# DEPT flip-angle dependence from a three-spin model

DEPT (distortionless enhancement by polarization transfer) passes polarization from $n$ equivalent spins $I$ (¹H) to one spin $S$ (¹³C). With delays $1/(2J)$, where $J$ is the coupling in hertz, and a final $I$ pulse of angle $\theta$, the decoupled $S$ signal is

$$s_n^0(\theta)=n\,g\sin\theta\cos^{n-1}\theta,\qquad g=\gamma_I/\gamma_S. \tag{1}$$

The $\gamma$ are gyromagnetic ratios, and the unit is the signal after one 90° pulse on $S$ at equilibrium. The smallest group showing the cosine factor is $I_2S$, with eight levels. We solve it for arbitrary delay and then extend the solution to any $n$.

## Model and conventions

All spins are 1/2 and on resonance in their rotating frames. There is no relaxation and no $I$–$I$ coupling. With $F_u=\sum_k I_{ku}$ for $u=x,y,z$, the Hamiltonian in angular-frequency units is

$$H=2\pi J\,S_zF_z .$$

Pulses are instantaneous, and $\beta_u$ applies $e^{-i\beta F_u}$ or $e^{-i\beta S_u}$. The sequence is

$$90^\circ_x(I)-\Delta-180^\circ_x(I),\,90^\circ_x(S)-\Delta-\theta_y(I),\,180^\circ_x(S)-\Delta-\text{acquire}.$$

Define $\phi=\pi J\Delta$, $p=\sin^2\phi$ and $q=\cos^2\phi$. A matched delay has $p=1$ and $q=0$.

At high temperature the initial density operator, without its identity part and a common factor, is $gF_z+S_z$. Ideal decoupling switches $H$ off during acquisition, so the line amplitude is $z_n=2^{1-n}\,\mathrm{Tr}(S^+\rho)$, evaluated after the last delay, with $S^\pm=S_x\pm iS_y$. Two scans with opposite phases of the $\theta$ pulse give the recorded signal

$$s_n(\theta)=\tfrac12\,[z_n(\theta)-z_n(-\theta)].$$

## Solving the three-spin model

The first pulse turns $F_z$ into $-F_y$, which evolves into $-F_y\cos\phi+2F_xS_z\sin\phi$. After the first pulse pair,

$$\rho=g\,(F_y\cos\phi-2F_xS_y\sin\phi)-S_y .$$

The remaining steps create no transverse $S$ operator from the $F_y$ term. The trace $z_n$ reads the final coefficient of $S^-$, and the 180° pulse on $S$ exchanges $S^+$ and $S^-$. We therefore follow the present coefficient of $S^+$,

$$A=i\left(gF_x\sin\phi+\tfrac12\right).$$

A delay multiplies the coefficient of $S^\pm$ on both sides by $e^{\mp i\phi F_z}$. This operator and the $\theta$ pulse both factorize over the protons. Each single-proton operator $X$ thus becomes

$$M(X)=D^\dagger R\,D\,X\,D\,R^\dagger D^\dagger,\qquad D=e^{-i\phi I_z},\quad R=e^{-i\theta I_y}.$$

For spin 1/2, $D^2=\cos\phi-2iI_z\sin\phi$ and $DI_xD=I_x$. The pulse takes $I_z$ to $I_z\cos\theta+I_x\sin\theta$ and $I_x$ to $I_x\cos\theta-I_z\sin\theta$. Hence

$$a=\tfrac12\mathrm{Tr}\,M(1)=q+p\cos\theta,\qquad b=\tfrac12\mathrm{Tr}\,M(I_x)=-\tfrac i2\sin\phi\sin\theta .$$

In each term of $F_x=I_{1x}+I_{2x}$, one proton supplies the polarization and contributes $b$. The other is a spectator and contributes $a$. The result is

$$z_2=4ig\,ab\sin\phi+ia^2=2gp\sin\theta\,(q+p\cos\theta)+ia^2 .$$

The term $ia^2$ comes from the initial $S$ polarization. It is even in $\theta$ and cancels between the scans, leaving

$$s_2=g\,(p^2\sin2\theta+2pq\sin\theta). \tag{2}$$

A matched delay gives $2g\sin\theta\cos\theta$, which is Eq. (1) for $n=2$. A mismatch adds a term with the angular dependence of a CH group.

## Comparison with the general group

For $I_nS$, the operator $F_x$ has $n$ terms, each with $n-1$ spectators. The same traces give

$$s_n=n\,g\,p\sin\theta\,(q+p\cos\theta)^{n-1}=\sum_{m=1}^{n}\binom nm p^m q^{n-m}\,s_m^0(\theta). \tag{3}$$

The second form follows from the binomial theorem and $m\binom nm=n\binom{n-1}{m-1}$. Setting $q=0$ proves Eq. (1). A mismatched group responds as a weighted sum of matched groups with $n$ or fewer protons.

## Editing and cross-talk

From spectra $s(\theta)$ at three angles, form the subspectra

$$E_1=s(90^\circ),\qquad E_2=\tfrac12\,[s(45^\circ)-s(135^\circ)],$$

$$E_3=\tfrac{\sqrt2}{3}\,[s(45^\circ)+s(135^\circ)]-\tfrac23\,s(90^\circ).$$

Inserting Eq. (3) gives:

| | CH | CH₂ | CH₃ |
|---|---|---|---|
| $E_1/g$ | $p$ | $2pq$ | $3pq^2$ |
| $E_2/g$ | $0$ | $p^2$ | $3p^2q$ |
| $E_3/g$ | $0$ | $0$ | $p^3$ |

For matched delays this is the unit matrix, so the three groups separate. The entries above the diagonal are the cross-talk.

Let $\Delta=1/(2J_0)$ and $J=J_0(1+\varepsilon)$ with $|\varepsilon|<1$. Then $q/p=\tan^2(\pi\varepsilon/2)$. Relative to a group's amplitude in its own subspectrum, the leaks and their leading orders in $\varepsilon$ are:

- CH₂ into $E_1$: $2q/p\simeq\pi^2\varepsilon^2/2$
- CH₃ into $E_2$: $3q/p\simeq3\pi^2\varepsilon^2/4$
- CH₃ into $E_1$: $3q^2/p^2\simeq3\pi^4\varepsilon^4/16$

## Numbers

Take a model of the CH, CH₂ and CH₃ groups in the alkoxide ligands of an oxide-deposition precursor. It has an assumed ratio $g$ = 4 and the assumed couplings below, so the results are the model's. Choosing $J_0$ = 135 Hz sets $\Delta$ = 3.70 ms.

| Group | Assumed $J$ (Hz) | $s(45^\circ)$ | $s(90^\circ)=E_1$ | $s(135^\circ)$ | $E_2$ | $E_3$ |
|---|---|---|---|---|---|---|
| CH | 140 | 2.819 | 3.986 | 2.819 | 0 | 0 |
| CH₂ | 145 | 3.968 | 0.106 | -3.818 | 3.893 | 0 |
| CH₃ | 125 | 4.232 | 0.002 | 3.918 | 0.157 | 3.840 |

For CH₂, Eq. (1) predicts $g$, $0$ and $-g$ at the three angles. Multiplying out the $8\times8$ propagators at 45° with the actual delay gives $\mathrm{Re}\,z_2$ = 3.968, in agreement with Eq. (2).

The CH₂ line leaks 2.73 % into $E_1$. The CH₃ line leaks 4.10 % into $E_2$ and 0.056 % into $E_1$. Matching the delay to the CH₂ coupling removes the CH₂ leak but raises the CH₃ leak into $E_2$ to 14.5 %.

Choosing the delay thus trades one leak against another, as the plot of the three leaks against $J_0$ shows for the assumed couplings of 145 Hz (CH₂) and 125 Hz (CH₃); the assumed ratio $g$ cancels from these curves. Each leak vanishes where $J_0$ equals that group's coupling, so no delay in this range removes them all. The two leaks of second order in $\varepsilon$ cross about midway between the couplings, while the fourth-order leak of CH₃ into $E_1$ stays small throughout.

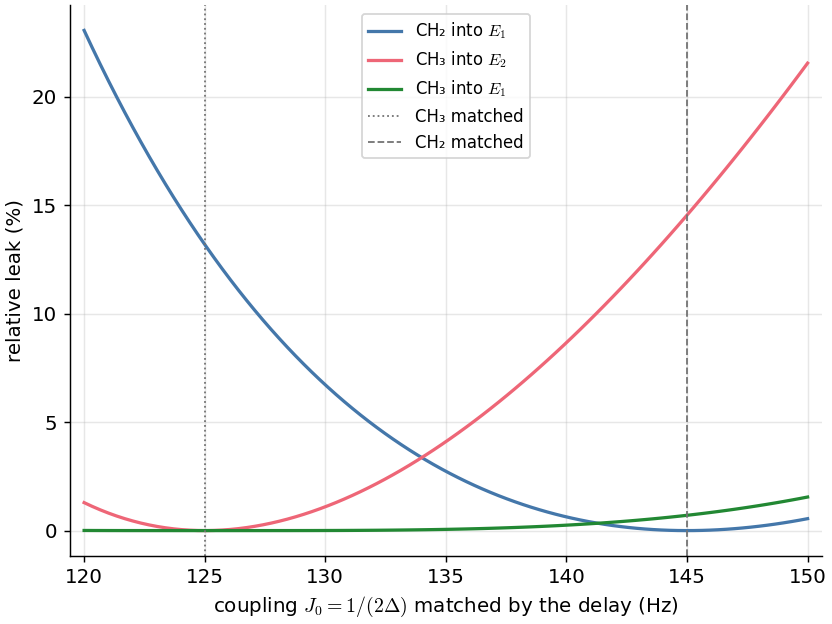

